\section*{Question}

\textbf{Which roughness figure sets the extra resistance of a narrow Cu line?}

I am modelling a Cu line of constant height and mean width $w=20$~nm. Each of its two edges wanders about a straight line with standard deviation $\sigma=1.06$~nm. The edges are uncorrelated, and the local width $W$ has standard deviation $s=1.5$~nm. The fluctuations are slow along the line. For the size effect I take a local resistivity $\rho_0(1+c/W)$, with constant $\rho_0$ and an assumed length $c=15$~nm.

Wide and narrow stretches cancel in the mean width. By what fraction does the resistance nevertheless exceed that of a smooth line of width $w$? And does $\sigma$ or $s$ belong in the formula?

\section*{Answer}

The width variance $s^2$ belongs in the formula, and to second order the resistance rises by 1.04\,\%. Inserting the single-edge variance $\sigma^2$ loses half of that rise. Since $c$ is assumed, the numerical results here describe your model line and are not measured properties of Cu.

\subsection*{Model and notation}

Let the line have height $h$ and length $L$ and run along $z$. Its edges lie at $-w/2+e_1(z)$ and $w/2+e_2(z)$, with both displacements counted positive in the same direction. Angle brackets denote averages over the length, and
\begin{equation}
\langle e_1\rangle=\langle e_2\rangle=0,\qquad
\langle e_1^2\rangle=\langle e_2^2\rangle=\sigma^2 .
\end{equation}
The local width is $W=w+\delta$, with $\delta=e_2-e_1$ and $\langle\delta\rangle=0$.

I use three premises. First, ``slow'' means that the line is treated as slices in series, each carrying a uniform current density along $z$ and having the resistivity that belongs to its own width. Second, $c$ is a constant with $c\ge 0$. Third, the fluctuations are bounded, $|\delta|\le bw$ with $b<1$, so that the line stays open. The resistance is then
\begin{equation}\label{eq:series}
R=L\,\langle r(W)\rangle,\qquad
r(W)=\frac{\rho_0}{h}\left(\frac{1}{W}+\frac{c}{W^2}\right).
\end{equation}
The smooth line has $R_0=L\,r(w)$. Define the penalty as $P=R/R_0-1$, from which $\rho_0$, $h$ and $L$ cancel.

\subsection*{A wrong attempt}

\textbf{This attempt contains one false line, and its result is wrong.}

It starts by expanding the resistance per length about the mean width:
\begin{equation}\label{eq:taylor}
r(w+\delta)\approx r(w)+r'(w)\,\delta+\frac{1}{2}\,r''(w)\,\delta^2,\qquad
r''(w)=\frac{\rho_0}{h}\left(\frac{2}{w^3}+\frac{6c}{w^4}\right).
\end{equation}
The linear term averages to zero, which leaves
\begin{equation}\label{eq:curv}
P\approx\frac{r''(w)}{2r(w)}\,\langle\delta^2\rangle
=K\,\frac{\langle\delta^2\rangle}{w^2},\qquad
K=\frac{w+3c}{w+c}.
\end{equation}
The attempt now reads $\sigma$ as ``the roughness of the line'' and sets
\begin{equation}\label{eq:slip}
\langle\delta^2\rangle\overset{?}{=}\sigma^2 .
\end{equation}
With $K=1.86$ it arrives at
\begin{equation}\label{eq:wrong}
P_{\mathrm{wrong}}=K\,\frac{\sigma^2}{w^2}=0.522\,\%
\qquad\text{(wrong).}
\end{equation}

\subsection*{The symptom}

Try the result on a line whose resistance can be summed without any expansion. Let each edge be displaced by either $+\sigma$ or $-\sigma$, and let the four combinations occupy equal shares of the length. The stretches add in series according to \eqref{eq:series}, with no resistance assigned to the steps between them. Each edge has zero mean and variance $\sigma^2$, and $\langle e_1e_2\rangle=0$, so this four-state line meets your description.

Its width is $w-2\sigma$ on a quarter of the length, $w$ on half, and $w+2\sigma$ on the remaining quarter. Its penalty is therefore
\begin{equation}
P_4=\frac{r(w-2\sigma)+2r(w)+r(w+2\sigma)}{4r(w)}-1 .
\end{equation}
Putting $u=2\sigma/w$ and combining the fractions gives
\begin{equation}\label{eq:four}
P_4=\frac{u^2}{2(w+c)}
\left[\frac{w}{1-u^2}+\frac{c\,(3-u^2)}{(1-u^2)^2}\right].
\end{equation}
For your numbers $P_4=1.06\,\%$, which is 2.03 times the prediction \eqref{eq:wrong}.

If truncating the Taylor series caused this mismatch, the ratio would tend to $1$ as the roughness shrinks. But $P_{\mathrm{wrong}}=Ku^2/4$, while \eqref{eq:four} begins with $Ku^2/2$, so
\begin{equation}\label{eq:limit}
\lim_{\sigma\to0}\frac{P_4}{P_{\mathrm{wrong}}}=2 .
\end{equation}
\emph{A factor that survives at vanishing roughness is an error in the leading term.} It is also independent of $c$ and persists at $c=0$, so the size-effect law cannot be its source.

A second sign is that the attempt never used the absence of correlation between the edges. It would give the same penalty for edges that move together, $e_1=e_2$. Such a line has $W=w$ everywhere, and \eqref{eq:series} gives it no penalty at all.

\subsection*{The faulty line}

The false line is \eqref{eq:slip}. The variable in the expansion \eqref{eq:taylor} is the deviation of the \emph{width}, to which both edges contribute. With the correlation coefficient $\gamma=\langle e_1e_2\rangle/\sigma^2$ of the two edges at the same $z$,
\begin{equation}\label{eq:var}
s^2=\langle\delta^2\rangle
=\langle e_1^2\rangle+\langle e_2^2\rangle-2\langle e_1e_2\rangle
=2\sigma^2(1-\gamma).
\end{equation}
Edges that move together have $\gamma=1$ and $s=0$, which removes the second symptom. Uncorrelated edges have $\gamma=0$ and $s^2=2\sigma^2$, which supplies the factor in \eqref{eq:limit}. Equation \eqref{eq:slip} amounts to setting $\gamma=1/2$, contrary to your premise.

\subsection*{The mended derivation}

Write $x=\delta/w$, so that $\langle x\rangle=0$ and $\langle x^2\rangle=s^2/w^2$. From \eqref{eq:series},
\begin{equation}
\frac{r(W)}{r(w)}=\frac{1}{w+c}\left[\frac{w}{1+x}+\frac{c}{(1+x)^2}\right].
\end{equation}
To keep track of the truncation, use two identities that follow on multiplying out:
\begin{equation}
\frac{1}{1+x}=1-x+x^2-x^3+\frac{x^4}{1+x},
\end{equation}
\begin{equation}
\frac{1}{(1+x)^2}=1-2x+3x^2-4x^3
+x^4\left[\frac{4}{1+x}+\frac{1}{(1+x)^2}\right].
\end{equation}
Weight them by $w/(w+c)$ and $c/(w+c)$, add, and average:
\begin{equation}\label{eq:full}
P=K\,\frac{s^2}{w^2}-\frac{w+4c}{w+c}\,\langle x^3\rangle+\langle x^4g(x)\rangle,
\end{equation}
where
\begin{equation}
g(x)=\frac{1}{w+c}\left[\frac{w+4c}{1+x}+\frac{c}{(1+x)^2}\right].
\end{equation}
To second order in the width fluctuations the result is
\begin{equation}\label{eq:result}
\boxed{\frac{R}{R_0}\approx 1+P_2,\qquad
P_2=\frac{s^2}{w^2}\,\frac{w+3c}{w+c}}
\end{equation}
and for uncorrelated edges of equal variance $P_2=K\,(2\sigma^2/w^2)$.

The coefficient can be written $K=1+2c/(w+c)$, where $c/(w+c)$ is the share of the smooth line's resistivity that comes from the size term. Thus $K$ grows from $1$ at $c=0$ towards $3$ for $c\gg w$. At the first end the resistance per length varies as $1/W$, through the cross-section alone. At the other it varies as $1/W^2$, because a narrow slice also has a higher resistivity.

If the width distribution is symmetric about $w$, the cubic term in \eqref{eq:full} vanishes. For $x>-1$ the function $g$ is positive and decreasing, and $x^4\le b^2x^2$ by the third premise. Hence
\begin{equation}\label{eq:bound}
0\le P-P_2\le b^2\,g(-b)\,\frac{s^2}{w^2}.
\end{equation}
For symmetric fluctuations, \eqref{eq:result} is therefore a lower bound on the penalty, and the wrong answer lies below that bound.

\subsection*{Size of the error}

For $w=20$~nm and $s=1.5$~nm with uncorrelated edges, the table gives the penalties at the assumed $c$ and at the two ends of its range.

\begin{center}
\begin{tabular}{lcccc}
\hline
Size-effect length & $K$ & $P_{\mathrm{wrong}}$ (\%) & $P_2$ (\%) & $P_4$ (\%)\\
\hline
$c=0$ & $1$ & 0.281 & 0.562 & 0.569\\
$c=15$ nm & 1.86 & 0.522 & 1.04 & 1.06\\
$c\to\infty$ & $3$ & 0.844 & 1.69 & 1.72\\
\hline
\end{tabular}
\end{center}

In each row the slip halves the second-order penalty. At $c=15$~nm it loses 0.522 percentage points, so the total resistance comes out too low by the fraction $(P_2-P_{\mathrm{wrong}})/(1+P_2)=0.517\,\%$.

For the four-state line, which is symmetric and has $b=u=0.106$, truncation at second order loses $P_4-P_2=0.0174$ percentage points. This lies within the bound of 0.0196 points from \eqref{eq:bound} and is less than a twentieth of the loss caused by the slip.

Suppose finally that the penalty must stay below $P_{\max}=1.0\,\%$. Solving \eqref{eq:result} for the largest admissible roughness of each uncorrelated edge gives
\begin{equation}
\sigma_{\max}=\frac{w}{\sqrt{2}}\sqrt{\frac{P_{\max}}{K}}=1.04\ \mathrm{nm}.
\end{equation}
The wrong formula would allow $\sqrt2$ times as much, 1.47~nm. Your line, with $\sigma=1.06$~nm, passes the wrong criterion and fails the mended one.

The mended penalty $P_2$ runs just below the exact four-state result $P_4$, while $P_{\mathrm{wrong}}$ reaches only half of $P_2$ at every roughness. The figure plots all three against $\sigma$ for uncorrelated edges, with $w=20$~nm and the assumed $c=15$~nm. The curve of $P_2$ crosses the limit $P_{\max}$ at 1.04~nm, just short of the roughness of your line, whereas the wrong curve stays below it up to 1.47~nm.

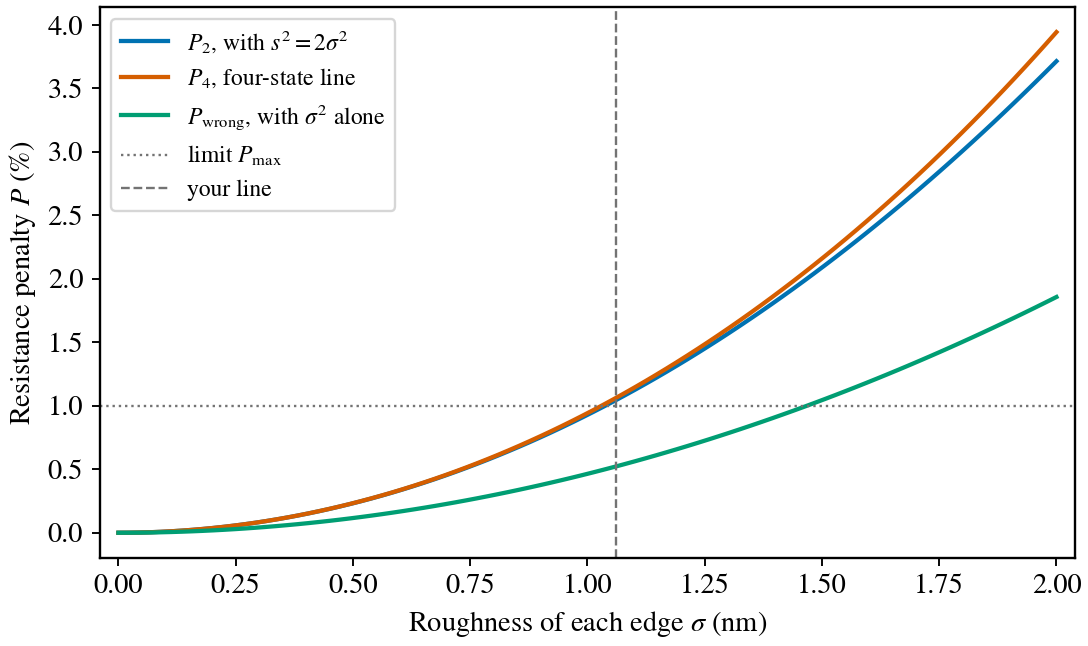

